# Fluence exponent of stress-induced leakage with competing one-trap and two-trap paths

**On the law $J=AN+BN^2$.** Let $F$ be the fluence, the charge injected per unit area during stress. Let $J$ be the leakage current density in excess of that of the unstressed oxide, read at a fixed sensing voltage and temperature. The model has three premises:

- Traps are placed uniformly and independently (Poisson statistics), with density $N=N_0(F/F_0)^a$. Here $a>0$, and $N_0$ is the density at a reference fluence $F_0$.
- Each trap, and each pair of traps, contributes a current that depends on the trap positions but not on $N$.
- These currents add in parallel, and there are no other paths.

The mean number of traps in a volume element is then proportional to $N$, and the mean number of pairs linking two elements is proportional to $N^2$. Summing over positions gives

$$J=AN+BN^2$$

with positive constants $A$ and $B$.

**On the local slope.** Since $dN/d\ln F=aN$,

$$m\equiv\frac{d\ln J}{d\ln F}=a\,\frac{AN+2BN^2}{AN+BN^2}=a(1+s),\qquad s=\frac{BN}{A+BN},$$

where $s$ is the share of the current carried by two-trap paths. If $F_\times$ denotes the crossover fluence, at which $N=A/B$, then

$$\frac{s}{1-s}=\frac{BN}{A}=\left(\frac{F}{F_\times}\right)^{a}.$$

As the fluence grows, $s$ rises monotonically from 0 to 1. The slope rises from $a$ to $2a$ and equals $3a/2$ at $F_\times$. A slope measured at one fluence thus confines the generation exponent to $m/2<a<m$ without fixing it.

**On the data.** The following readings are made for the exercise and rounded. They represent a 5 nm SiO₂ film in which one-trap paths dominate, meaning $s<1/2$ at every reading. The fluences are $F_n=F_0r^n$ with $r$ = 10 and are taken as free of error.

| $n$ | $F_n$ (C/cm²) | $J_n$ (nA/cm²) |
|---|---|---|
| −2 | 0.001 | 0.936 |
| −1 | 0.01 | 3.79 |
| 0 | 0.1 | 16.3 |
| 1 | 1 | 84.2 |

Each current has an independent error with relative standard deviation $\sigma$ = 0.5 %, rounding included. The unknowns are $a$, the share $s_0$ at $F_0$, and $F_\times$. The readings $n=-1,0,1$ will be inverted, and $n=-2$ is kept as a check.

**On what currents can determine.** The replacement $N_0\to\lambda N_0$, $A\to A/\lambda$, $B\to B/\lambda^2$ leaves $J(F)$ unchanged for any $\lambda>0$. The readings therefore cannot give $N_0$, $A$ and $B$ separately. They involve $a$ and the products $AN_0=(1-s_0)J_0$ and $BN_0^2=s_0J_0$. With $q=r^a$, the model reads

$$J_n=J_0\left[(1-s_0)\,q^n+s_0\,q^{2n}\right].$$

**On eliminating the share.** Both $q^n$ and $q^{2n}$ satisfy the recurrence

$$J_{n+1}-(q+q^2)J_n+q^3J_{n-1}=0,$$

so their weighted sum does too. Define the ratios $R_-=J_0/J_{-1}$ and $R_+=J_1/J_0$, for which the model gives

$$\frac1{R_-}=\frac{1-s_0}{q}+\frac{s_0}{q^2},\qquad R_+=q\,[1+s_0(q-1)].$$

At $n=0$ the recurrence becomes a cubic in $q$:

$$P(q)\equiv\frac{q^3}{R_-}-q^2-q+R_+=0.$$

Each root yields

$$a=\frac{\ln q}{\ln r},\qquad s_0=\frac{R_+/q-1}{q-1},\qquad L\equiv\ln\frac{F_\times}{F_0}=\frac1a\ln\frac{1-s_0}{s_0}.$$

**On the second solution.** For $q>1$, the condition $0<s_0<1$ is equivalent to $\sqrt{R_+}<q<R_+$. At the ends of this interval,

$$P\left(\sqrt{R_+}\right)=\sqrt{R_+}\left(\frac{R_+}{R_-}-1\right),\qquad P(R_+)=R_+^2\left(\frac{R_+}{R_-}-1\right).$$

The data give $R_-$ = 4.30 and $R_+$ = 5.17, so both end values are positive. Inside the interval, at $q$ = 3.30, $P$ has a negative minimum of −0.668. There are therefore two admissible roots, and Descartes' rule of signs excludes further positive ones.

| | Root I | Root II |
|---|---|---|
| $q$ | 3.98 | 2.53 |
| $a$ | 0.600 | 0.403 |
| $s_0$ | 0.100 | 0.681 |
| $F_\times$ (C/cm²) | 3.9 | 0.015 |

Both roots reproduce the three inverted readings. Inserting the model expression for $1/R_-$ into the derivative of $P$ gives, at a root,

$$P'(q)=\frac{3q^2}{R_-}-2q-1=(q-1)(1-3s_0).$$

Because $P$ falls through the smaller root and rises through the larger, the two solutions lie on opposite sides of $s_0=1/3$. Root II has $s_0>1/2$ and contradicts the premise of one-trap dominance. For root I the share is largest at the highest fluence, where

$$s_1=\frac{s_0q}{1-s_0+s_0q}$$

equals 0.307. The premise thus selects root I.

**On carrying the errors through.** Write $\varepsilon_n=\delta J_n/J_n$ and work to first order in these errors. The ratios change by $\delta(1/R_-)=(\varepsilon_{-1}-\varepsilon_0)/R_-$ and $\delta R_+=R_+(\varepsilon_1-\varepsilon_0)$. Keeping $P=0$ requires

$$P'(q)\,\delta q+\frac{q^3}{R_-}(\varepsilon_{-1}-\varepsilon_0)+R_+(\varepsilon_1-\varepsilon_0)=0.$$

With $\delta q=q\,(\ln r)\,\delta a$ and the model expressions for the ratios, this becomes

$$\delta a=-\frac{[q-s_0(q-1)](\varepsilon_{-1}-\varepsilon_0)+[1+s_0(q-1)](\varepsilon_1-\varepsilon_0)}{(q-1)(1-3s_0)\ln r}.$$

Differentiating $R_+=q+s_0q(q-1)$ gives the error of the share:

$$\delta s_0=\frac{[1+s_0(q-1)](\varepsilon_1-\varepsilon_0)-[1+s_0(2q-1)]\,(\ln r)\,\delta a}{q-1}.$$

The errors of the crossover and of the central slope $m_0=a(1+s_0)$ follow:

$$\delta\ln F_\times=-\frac{\delta s_0}{a\,s_0(1-s_0)}-\frac{L}{a}\,\delta a,\qquad \delta m_0=(1+s_0)\,\delta a+a\,\delta s_0.$$

The errors enter through differences of the $\varepsilon_n$, so a gain error common to all readings cancels. The coefficients of $\delta a$ diverge at $s_0=1/3$, where the two roots merge; this singular point lies below the crossover $s_0=1/2$.

**On the size of the errors.** After substitution, each error has the form $\sum_n c_n\varepsilon_n$. For independent readings its standard deviation is $\sigma\left(\sum_n c_n^2\right)^{1/2}$. Root I gives:

| Error | $c_{-1}$ | $c_0$ | $c_1$ | Standard deviation |
|---|---|---|---|---|
| $\delta a$ | -0.767 | 1.038 | -0.271 | 0.0066 |
| $\delta s_0$ | 1.007 | -1.799 | 0.791 | 0.011 |
| $\delta\ln F_\times$ | -13.9 | 26.9 | -13.0 | 0.16 |
| $\delta m_0$ | -0.240 | 0.064 | 0.177 | 0.0015 |

The normalised scalar product of the first two rows is the correlation coefficient of $\delta a$ and $\delta s_0$, here -0.98. These errors largely cancel in $\delta m_0$, so the slope $m_0$ = 0.660 is known more precisely than $a$.

**On reading the exponent from a straight line.** The chord slope between the outer inverted readings is the average of $m$ over $\ln F$:

$$\bar m=\frac{\ln(J_1/J_{-1})}{2\ln r}=a(1+\bar s),$$

where $\bar s$ is the same average of $s$. The data give $\bar m$ = 0.673, with standard deviation $\sigma/(\sqrt2\,\ln r)$ = 0.0015. Taking $\bar m$ for $a$ overestimates the exponent by 0.074. This bias is more than ten times the standard deviation of the chord slope, although one-trap paths dominate throughout.

**On the reading held back.** The recurrence at $n=-1$ predicts for the lowest fluence

$$\hat J=\frac{(q+q^2)J_{-1}-J_0}{q^3},$$

with the first-order error

$$\delta\ln\hat J=\frac{(q+q^2)J_{-1}\varepsilon_{-1}-J_0\varepsilon_0}{q^3\hat J}+\left[\frac{(1+2q)J_{-1}}{q^2\hat J}-3\right](\ln r)\,\delta a.$$

The variance of the residual $\ln(\hat J/J_{-2})$ is the variance of this expression plus $\sigma^2$ from the independent fourth reading.

| | $\hat J$ (nA/cm²) | Residual | Standard deviation |
|---|---|---|---|
| Root I | 0.933 | -0.003 | 0.017 |
| Root II | 1.08 | 0.146 | 0.015 |

Root I agrees within one standard deviation, while root II misses by more than five. The fourth reading thus selects root I without the premise of one-trap dominance.

**On the inferred parameters.** Under the three premises of the model, and with errors of one standard deviation to first order, the readings give:

- The generation exponent is $a$ = 0.600 ± 0.007.
- The two-trap share at $F_0$ is $s_0$ = 0.100 ± 0.011.
- The crossover density $A/B$, in units of $N_0$, is $(1-s_0)/s_0$ = 9.0 ± 1.1, its error being $-\delta s_0/s_0^2$.
- The crossover fluence is $F_\times$ = 3.9 C/cm², within a factor of 1.18.

At the highest reading the local slope is $a(1+s_1)$ = 0.78, still below $3a/2$ = 0.90. The crossover is therefore an extrapolation of the model, to 3.9 times the largest fluence applied.

The extrapolation to the crossover follows the local slope $m=a(1+s)$, plotted against fluence for root I with $a$ = 0.600 and $s_0$ = 0.100 held fixed. The slope rises from the one-trap limit $a$ towards the two-trap limit $2a$ and reaches $3a/2$ only at $F_\times$ (right vertical line), beyond the highest reading (left vertical line). The rise is already under way across the inverted readings, which is why their chord slope $\bar m$ = 0.673 lies above $a$.

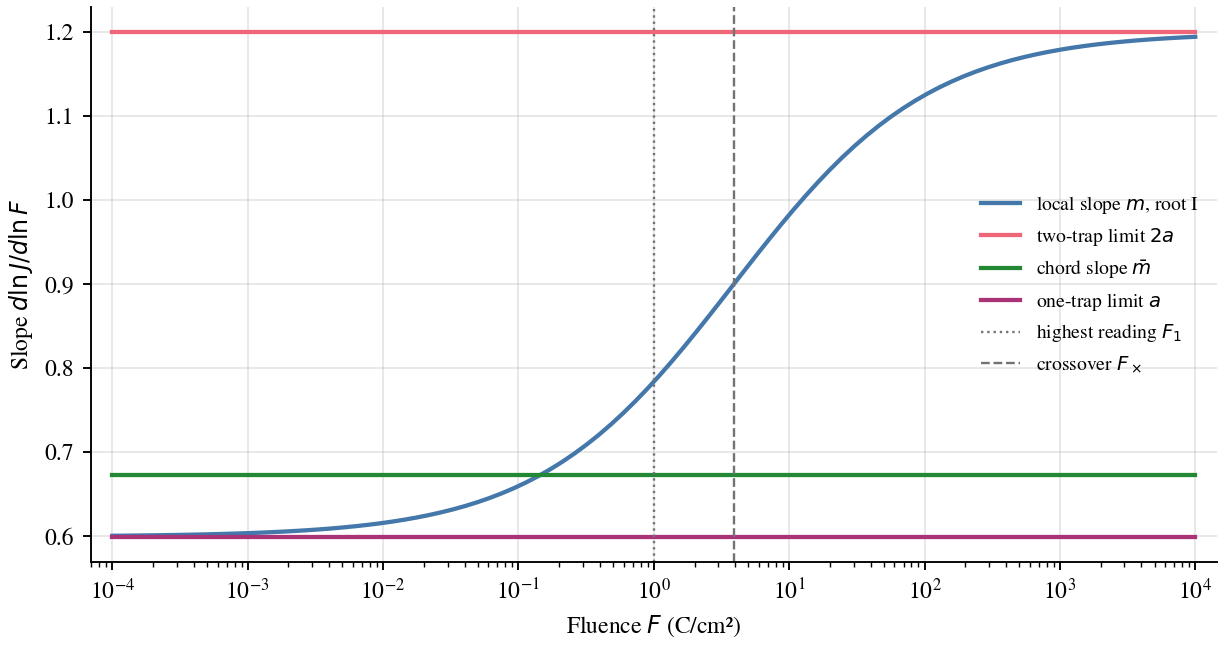

